EQUILIBRIUM DIVACANCY POPULATION: COMMENTS IN THE MARGIN

The result. In a diamond lattice with dilute neutral vacancies,

C_V2 = 2 (C_V² / N_s) exp(G_b / kT).   (1)

C_V is the density of isolated vacancies, C_V2 the density of divacancies, N_s the density of lattice sites, and G_b the binding free energy, positive when the pair is bound. The comments below derive (1) and then apply it to a crystal that cools with a fixed stock of vacancies.

Comment 1. What is assumed

(a) The lattice has N sites in a volume V, with periodic boundaries and N_s = N/V constant. Each site has four nearest neighbours.

(b) A vacant site is either isolated, with four occupied neighbours, or it forms a divacancy with one vacant neighbour. Larger clusters are left out of the model, and all defects are neutral.

(c) At fixed temperature and pressure, an isolated vacancy on a named site costs the free energy g₁, and a divacancy on a named bond costs g₂. The removed atoms join a separate reservoir of the same crystal. Costs add, so separate defects do not interact.

(d) The exchange V + V ⇌ V₂ is in equilibrium, while the total number of vacant sites, n = n₁ + 2n₂, is fixed. Here n₁ counts isolated vacancies and n₂ counts divacancies.

The binding free energy is defined by

G_b = 2g₁ − g₂.   (2)

Vibrations, electronic states and local distortions of a defect at its named place belong to g₁ and g₂. The choice of place does not; it is counted next.

Comment 2. Where the factor 2 comes from

Each of the N sites touches four bonds, and each bond touches two sites. The lattice therefore has 4N/2 = 2N bonds. Exchanging the two ends of a divacancy gives the same set of vacant sites, so one bond is one place. Counting "a first site, then one of four neighbours" lists every divacancy twice and would give 4 instead of 2.

The factor also depends on definition (2). If the choice of bond is absorbed into the free energy by writing G_b′ = G_b + kT ln 2, the same density reads C_V2 = (C_V²/N_s) exp(G_b′/kT). A value of G_b′ must not be inserted into (1), since the 2 would then be counted twice.

Comment 3. Counting without Stirling's formula

Let W(n₁, n₂) be the number of arrangements. Take an arrangement and add one isolated vacancy on a permitted site. Every arrangement with n₁ + 1 isolated vacancies is reached in n₁ + 1 ways, one for each vacancy that could have been the last. Hence

W(n₁+1, n₂) / W(n₁, n₂) = s / (n₁+1),   (3)

where s is the mean number of permitted sites. The same argument for a divacancy gives

W(n₁, n₂+1) / W(n₁, n₂) = b / (n₂+1),   (4)

where b is the mean number of permitted bonds.

Comment 4. What "dilute" does

A new vacancy may sit neither on a vacant site nor next to one. An isolated vacancy blocks itself and four neighbours, 5 sites in all. A divacancy blocks its 2 sites and at most 6 neighbours, 8 in all. With m = n₁ + n₂ defects present and x = m/N,

N(1 − 8x) ≤ s ≤ N.

A new divacancy may have no end on a blocked site. Each blocked site touches four bonds, so one defect blocks at most 8 · 4 = 32 of the 2N bonds, and

2N(1 − 16x) ≤ b ≤ 2N.

Dilute means that x is small, so that s → N and b → 2N.

Comment 5. The pairing step

Turn two isolated vacancies into one divacancy. This removes two factors of type (3) and adds one of type (4):

W(n₁−2, n₂+1) / W(n₁, n₂) = [b/(n₂+1)] · [n₁(n₁−1)/(s′s″)].

Here s′ and s″ are the permitted-site numbers of the two removal steps. By comment 4, replacing b by 2N and s′s″ by N² misses a factor that lies between 1 − 16x and (1 − 8x)⁻². To first order in x, its distance from 1 is at most 16x.

The free-energy cost changes by g₂ − 2g₁ = −G_b. The Boltzmann weights therefore give, for the probabilities P of the two compositions,

P(n₁−2, n₂+1) / P(n₁, n₂) = κ n₁(n₁−1)/(n₂+1),  κ = (2/N) exp(G_b/kT).   (5)

Comment 6. Most probable value or mean?

As n₂ rises at fixed n, n₁ falls. The right side of (5) then decreases, and P has a single peak, where the ratio passes through 1. For large n₁ and n₂ this is

n₂ = κ n₁².   (6)

The mean obeys a matching relation. Multiply (5) by (n₂+1) P(n₁, n₂) and sum over all compositions with the same n:

⟨n₂⟩ = κ ⟨n₁(n₁−1)⟩.   (7)

To pass from (7) to (6), the spread must be small. For large numbers the logarithm of the ratio is ln κ + 2 ln n₁ − ln n₂. Since dn₁/dn₂ = −2, its slope in n₂ is −(4/n₁ + 1/n₂). Near the peak P is thus a Gaussian in n₂ with variance

σ² = n₁n₂/(n₁ + 4n₂).

The relative spread of n₂ is σ/n₂ ≤ 1/√n₂. That of n₁ is 2σ/n₁ ≤ 1/√n₁. Both vanish as the crystal grows at fixed densities, so mean and most probable densities agree.

Divide (6) by V and use C_V = n₁/V, C_V2 = n₂/V and N = N_s V:

C_V2 = (2/N_s) exp(G_b/kT) C_V².

This is (1).

Comment 7. Which equilibrium?

Equation (1) needs equilibrium between single and paired vacancies. It does not need the total stock to be at its own equilibrium value. If vacancies can also be created and removed through the reservoir, (3) and (4) with their Boltzmann factors give peaks at

C_V^eq = N_s exp(−g₁/kT),  C_V2^eq = 2N_s exp(−g₂/kT).

Eliminating g₁ and g₂ with (2) returns (1). In a vacancy-rich crystal with C_V = S C_V^eq, equation (1) gives C_V2 = S² C_V2^eq: the supersaturation of pairs is the square of that of single vacancies.

Comment 8. C_V is not the total

With a conserved total density C_T = C_V + 2C_V2 and λ = (2/N_s) exp(G_b/kT), equation (1) becomes

2λ C_V² + C_V − C_T = 0.

The positive root, written without a difference of nearly equal terms, is

C_V = 2C_T / [1 + √(1 + 8λ C_T)].   (8)

Then C_V2 = λ C_V². Putting C_T in place of C_V in (1) would overstate C_V2 by the factor (C_T/C_V)².

Comment 9. What cooling does

Write G_b = H_b − T S_b, with binding enthalpy H_b and binding entropy S_b. The Gibbs–Helmholtz relation gives d ln λ/dT = −H_b/(kT²) at constant N_s. Differentiating C_V2 = λ C_V² at fixed C_T, where dC_V = −2 dC_V2, gives

d ln C_V2 = d ln λ − 4 (C_V2/C_V) d ln C_V2.

Solving for the slope,

d ln C_V2/dT = −[H_b/(kT²)] · C_V/(C_V + 4C_V2).   (9)

For H_b > 0, cooling raises the divacancy density. The last factor expresses the loss of single vacancies to the pairs. Equation (9) requires that pairing keeps up with the cooling.

Comment 10. A number at 1300 K

Take a model of vacancy-rich Czochralski silicon as it cools through 1300 K. The assumed parameters are a site density N_s = 5 × 10²² cm⁻³, a total vacancy density C_T = 10¹⁴ cm⁻³, a binding enthalpy H_b = 1.6 eV and a binding entropy S_b = 1 k. The results belong to this model, not to measured silicon.

Binding free energy: G_b = H_b − T S_b = 1.49 eV.
Pairing constant: λ = 2.35 × 10⁻¹⁷ cm³.
Isolated vacancies, from (8): C_V = 9.953 × 10¹³ cm⁻³.
Divacancies, from (1): C_V2 = 2.33 × 10¹¹ cm⁻³.
Share of all vacant sites that are paired: 2C_V2/C_T = 0.465 %.
First-order bound on the blocking error, from comment 5: 16(C_V + C_V2)/N_s = 3.19 × 10⁻⁸.

By (9), each kelvin of cooling at this point raises the model's divacancy density at a rate of 1.09 % per kelvin.

How far must the model crystal cool before divacancies outnumber isolated vacancies? The plot shows both densities against temperature, with pairing in equilibrium and N_s = 5 × 10²² cm⁻³, C_T = 10¹⁴ cm⁻³, H_b = 1.6 eV and S_b = 1 k held fixed. The curves cross near 866 K; below that, C_V keeps falling while C_V2 levels off, because few single vacancies are left to pair.

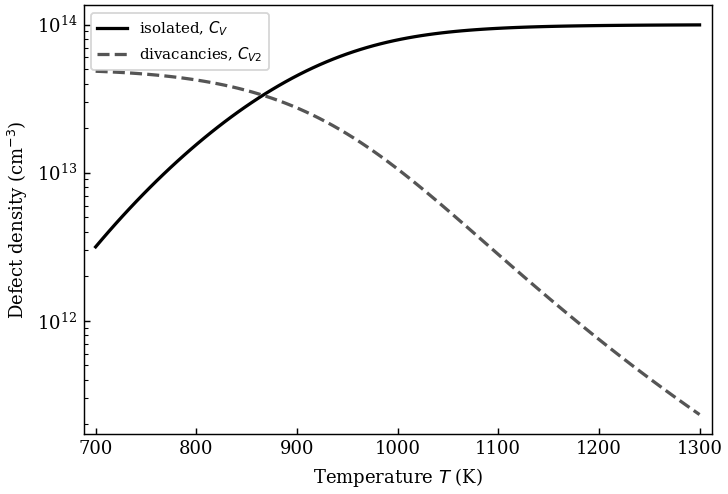

